DEPLETION FIELD AND CAPACITANCE INTERCEPT UNDER INCOMPLETE IONISATION

A p-type diamond diode at 600 K, reduced to one cell: one acceptor with two charge states and one counter of free holes.

1. Premises and signs

– Planar metal contact on uniform p-type material. Acceptor density Na, no donors, no electrons.
– e > 0 is the elementary charge, ε = εr ε0 the permittivity, k Boltzmann's constant.
– ψ is the electrostatic potential relative to the neutral bulk. In depletion ψ > 0, and u = eψ/kT.
– Free holes obey Boltzmann statistics. The hole quasi-Fermi level is flat from the bulk to the contact, so p = p0 exp(−u), with p0 the bulk hole density.
– Static capacitance: the bias changes so slowly that holes and acceptor occupancies are in equilibrium at each step.
– V > 0 is reverse bias. The band bending at the contact is ψs = Vb + V, with Vb its value at V = 0.

Acceptor constant. Let Ea be the ionisation energy, g the statistical weight of the neutral state relative to the ionised one, and Nv the effective density of valence states. The ratio of neutral to ionised acceptors is then p/p1, with

p1 = (Nv/g) exp(−Ea/kT).

2. The one-cell model

Take a cell of volume 1/Na with one acceptor. All its charges see the same ψ. Its configurations are labelled by

s = 0 (ionised) or 1 (neutral, one bound hole),
n = 0, 1, 2, … (free holes).

The fixed acceptor core has charge −e and each hole has +e. The cell's charge is therefore −e(1 − s − n).

Abbreviate r = p0/p1 and f = p0/Na. The statistical weight of a configuration is

e^u · (r e^(−u))^s · (f e^(−u))^n / n!

The first factor belongs to the core, the second to the bound hole, the third to a classical gas with mean count p/Na. Summing over s and n gives

W(u) = e^u (1 + r e^(−u)) exp(f e^(−u)).

Each core contributes +1 and each hole −1 to the exponent of e^u. The derivative of ln W is therefore the mean negative charge in units of e:

q(u) = d ln W/du = 1 − ⟨s⟩ − ⟨n⟩ = 1/(1 + r e^(−u)) − f e^(−u).

3. Neutral bulk

Neutrality means q(0) = 0:

f = 1/(1 + r), or p0 (1 + p0/p1) = Na.

The positive root is

p0 = (p1/2) [√(1 + 4Na/p1) − 1].

So f is both the free-hole count per acceptor and the ionised fraction in the bulk.

4. Field from the cell sum

Smear the cells into a continuum. The space charge density is −eNa q, and Poisson's equation reads

ψ″ = eNa q/ε.

Multiply by ψ′ and integrate from the bulk, where ψ = ψ′ = 0. With F = |ψ′| and dψ = (kT/e) du,

F² = (2kT Na/ε) ∫₀ᵘ q du′ = (2kT Na/ε) G(u),
G(u) = ln[W(u)/W(0)].

The integral is closed because q is the derivative of ln W. Explicitly,

G(u) = u + ln[(1 + r e^(−u))/(1 + r)] − f (1 − e^(−u)).

5. Comparison with the general statement

The continuum route starts from the ionised density Na/(1 + p/p1) minus the hole density p. Its integral gives

F² = (2kT/ε) { Na ln[(p1 e^u + p0)/(p1 + p0)] − p0 (1 − e^(−u)) }.

Divide the braces by Na and insert r = p0/p1 and f = p0/Na:

ln[(p1 e^u + p0)/(p1 + p0)] = u + ln[(1 + r e^(−u))/(1 + r)].

The braces equal Na G(u) for every u. The logarithm comes from the two-state acceptor, the last term from the hole counter.

Check near flat band. The second derivative of ln W at u = 0 is the charge variance of the cell:

G″(0) = f(1 − f) + f = f(2 − f).

Hence F → ψ/L as u → 0, with

L² = εkT / [e² p0 (2 − f)].

Bound holes contribute the part 1 − f of the factor 2 − f. For f → 1 the factor is 1, and L is the Debye length of fully ionised material.

6. Static capacitance

The metal carries the charge εF per area. From F dF = (eNa q/ε) dψ,

C = d(εF)/dψs = eNa q/F,

1/C² = [2kT/(e² ε Na)] · G(us)/q(us)², with us = e(Vb + V)/kT.

This holds at every us > 0. For large us,

q → 1,
G → us − σ,
σ = ln(1 + p0/p1) + p0/Na = f − ln f.

The remainders are bounded:

0 ≤ G − (u − σ) ≤ (r + f) e^(−u),
0 ≤ 1 − q ≤ (r + f) e^(−u).

Both follow from ln(1 + x) ≤ x and x/(1 + x) ≤ x for x ≥ 0.

The straight line is therefore

1/C² = [2/(e ε Na)] · [V + Vb − (kT/e) σ].

Slope: 2/(eεNa). It contains the total acceptor density Na, not p0. At large us the acceptors near the contact are ionised, whatever the bulk fraction f is.

Intercept: the line meets 1/C² = 0 at V = −Vi, with

Vi = Vb − (kT/e) [ln(1 + p0/p1) + p0/Na].

Origin of the shift. Since G is the integral of q,

σ = ∫₀^∞ (1 − q) du.

The missing charge has two parts: neutral acceptors give ln(1 + r), free holes give f.

7. Two limits

Full ionisation, f → 1: σ → 1, and the shift is kT/e.

For 0 < f < 1 the derivative dσ/df = 1 − 1/f is negative. So σ > 1, and incomplete ionisation lowers Vi further at fixed Vb.

Weak ionisation, p1/Na → 0: neutrality reads f² = (p1/Na)(1 − f), so f/√(p1/Na) → 1 and σ − ½ ln(Na/p1) → 0. The shift approaches

(kT/2e) ln(Na/p1) = Ea/(2e) + (kT/2e) ln(gNa/Nv).

The plot below shows σ, the shift in units of kT/e, against Na/p1, the only parameter on which it depends. With increasing Na/p1 the full result rises from the full-ionisation value 1 and approaches the weak-ionisation limit ½ ln(Na/p1) from above.

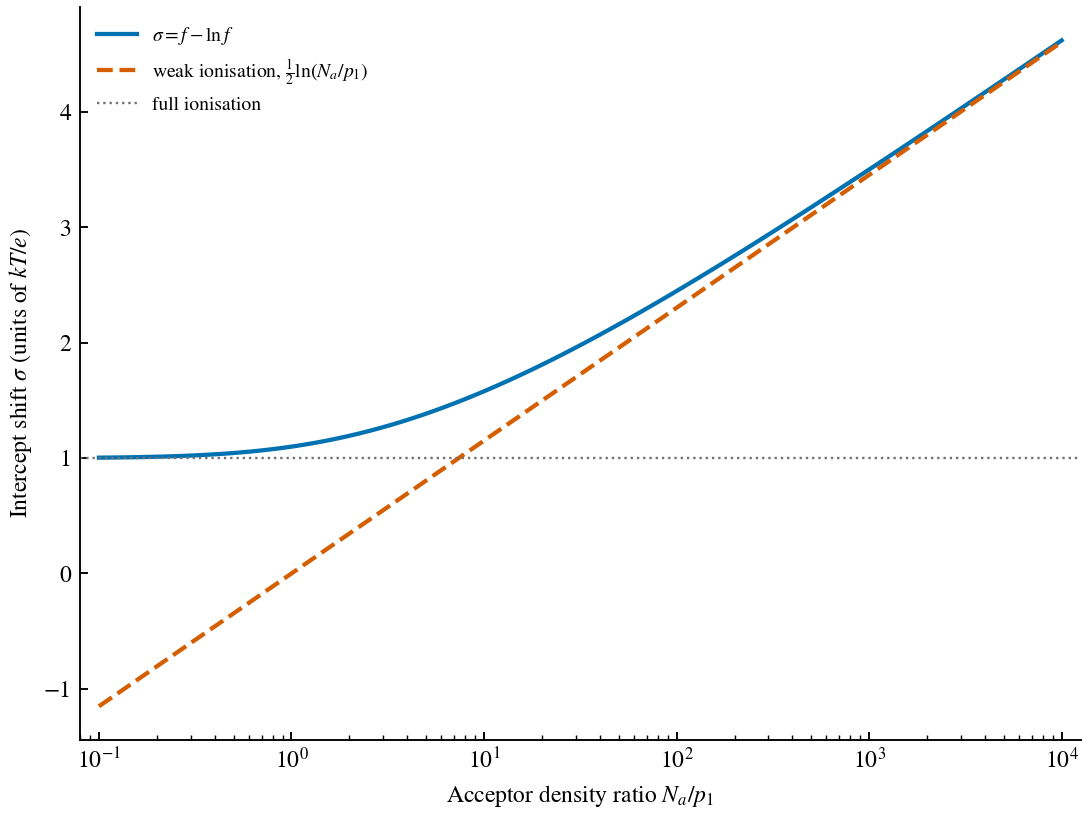

8. Numbers for the diamond diode

Given: T = 600 K and Na = 10¹⁷ cm⁻³.

Compiled value: εr = 5.7 for diamond at 300 K (Ioffe Institute). The model assumes the same value at 600 K.

Assumed model parameters: Ea = 0.35 eV, g = 4, Nv = 5 × 10¹⁹ cm⁻³ at the diode temperature, Vb = 2 V. The results below are those of this model diode.

Bulk:

kT/e = 51.7 mV
p1 = 1.44 × 10¹⁶ cm⁻³
p0 = 3.14 × 10¹⁶ cm⁻³
r = 2.19
f = 0.314
L = 17.5 nm

The ratio p0/Nv = 6.28 × 10⁻⁴ is below one thousandth, consistent with Boltzmann statistics.

Approach to the straight line. The last two columns are the reduced 1/C² and its asymptote:

| u | q | G | G/q² | u − σ |
|---|---|---|---|---|
| 2 | 0.729 | 0.829 | 1.56 | 0.527 |
| 4 | 0.956 | 2.57 | 2.82 | 2.53 |
| 8 | 0.999 | 6.53 | 6.54 | 6.53 |

Under reverse bias, give the capacitance as the width w = ε/C. Then w² is linear in V with slope 2ε/(eNa) and has the same intercept as 1/C².

| V (V) | us | F at contact (MV/cm) | w (nm) |
|---|---|---|---|
| 1 | 58.0 | 0.431 | 136 |
| 4 | 116 | 0.613 | 193 |
| 10 | 232 | 0.870 | 274 |

At the lowest of these biases the bound (r + f) e^(−us) is 1.58 × 10⁻²⁵.

A line through the first and last w² gives

doping from the slope: 1.00 × 10¹⁷ cm⁻³,
intercept: Vi = 1.924 V.

The formula gives the same intercept:

σ = 1.16 + 0.314 = 1.47,
(kT/e) σ = 76.1 mV,
Vb − (kT/e) σ = 1.924 V.

If the intercept is corrected by kT/e alone, the inferred Vb is too small by

(kT/e)(σ − 1) = 24.4 mV.

9. Fixed barrier instead of fixed Vb

The shift in section 6 is measured from Vb, and Vb itself depends on p0. Let Φ be the hole barrier: the metal Fermi level minus the valence-band edge at the contact, at V = 0. In the bulk this distance is kT ln(Nv/p0), and the bands bend down by eVb towards the contact. Hence

eVb = Φ − kT ln(Nv/p0).

Insert p0 = fNa:

Vi = Φ/e − (kT/e) [ln(Nv/Na) − 2 ln f + f].

Compare with a fully ionised diode of the same Φ, Nv and Na. Its bracket is ln(Nv/Na) + 1. Incomplete ionisation therefore lowers the intercept by

(kT/e)(f − 2 ln f − 1) = 84.4 mV.

One factor −ln f comes from the bulk Fermi level, the other from neutral acceptors in the depletion edge. For the model diode Φ = 2.38 eV.

10. Summary

One cell sum contains the whole result:

W(u) = e^u (1 + r e^(−u)) exp(f e^(−u))
F² = (2kT Na/ε) ln[W(u)/W(0)]
slope of 1/C² against V: 2/(eεNa)
Vi = Vb − (kT/e)(f − ln f)

The slope yields Na. The intercept yields Vb once f is known from p0(1 + p0/p1) = Na.